Three electron layers, A, B and C, lie in the same parabolic well but hold different numbers of electrons. The curves are built from their calculated density $n_0$. In mid-layer $n_0$ is close to $n_f$, the density at which repulsion cancels the well's force; at the outer ends it falls to zero.

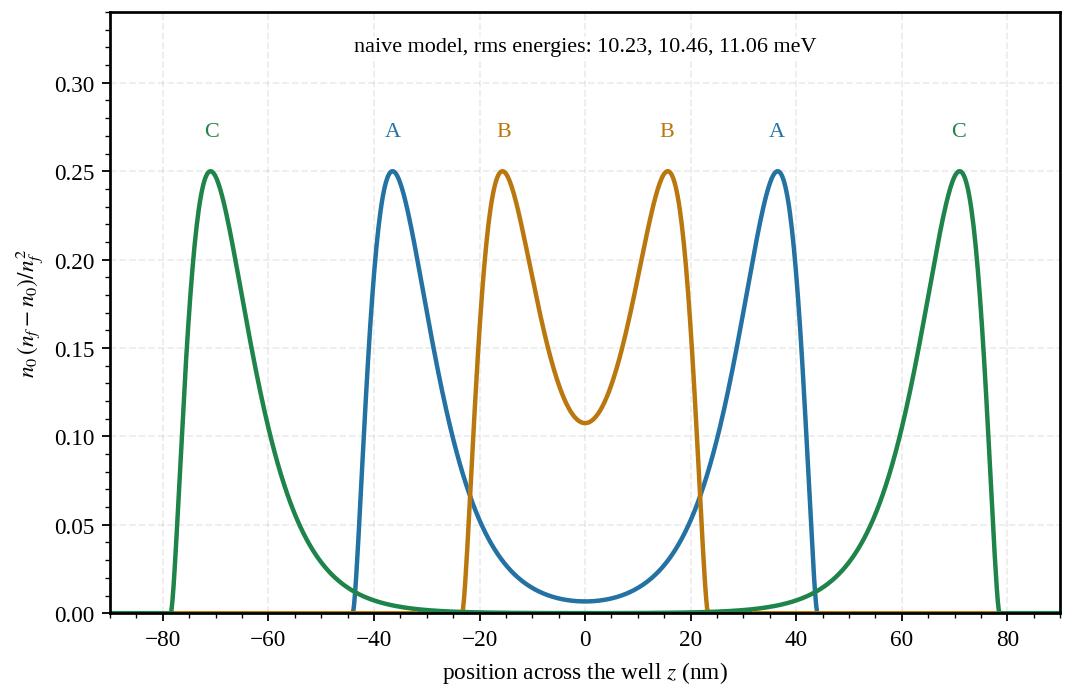

Uniform light should be absorbed at exactly 10 meV in all three. A simplified "naive" model gives root-mean-square absorption energies $E$ that are too high, printed above the curves in rising order. Its error follows

$$E^2-(10\ \text{meV})^2\;\propto\;\frac{\text{area under the curve}}{\text{electrons per unit area of layer}}$$

Which layers do the three energies belong to, from lowest to highest?

1. A, B, C
2. B, A, C
3. C, A, B
4. C, B, A

**Answer: 3.**

Count grid boxes under each pair of humps: the three areas are nearly equal. The number of electrons must therefore decide.

The peaks reveal it. The product $n_0(n_f-n_0)$ is largest at $n_0=n_f/2$, so the distance between a curve's two peaks is the layer's width at half of $n_f$. Multiplied by $n_f$, this width roughly gives the electrons per unit area. The widest layer thus has the smallest error.

The energies agree. The two lower ones exceed 100 meV² by $10.23^2-100\approx4.7$ and $10.46^2-100\approx9.4$, a factor of 2. Compare that with the peak distances of C and A.

**Why the others fail**

- **1** gives C the highest energy, though C spreads the same area over the most electrons.
- **2** is the exact reverse of the right order. It would need an area that grows faster than the number of electrons, but the area hardly changes.
- **4** places C correctly but swaps A and B. B's humps merge in the middle, yet their total area nearly matches A's, while B has less than half as many electrons.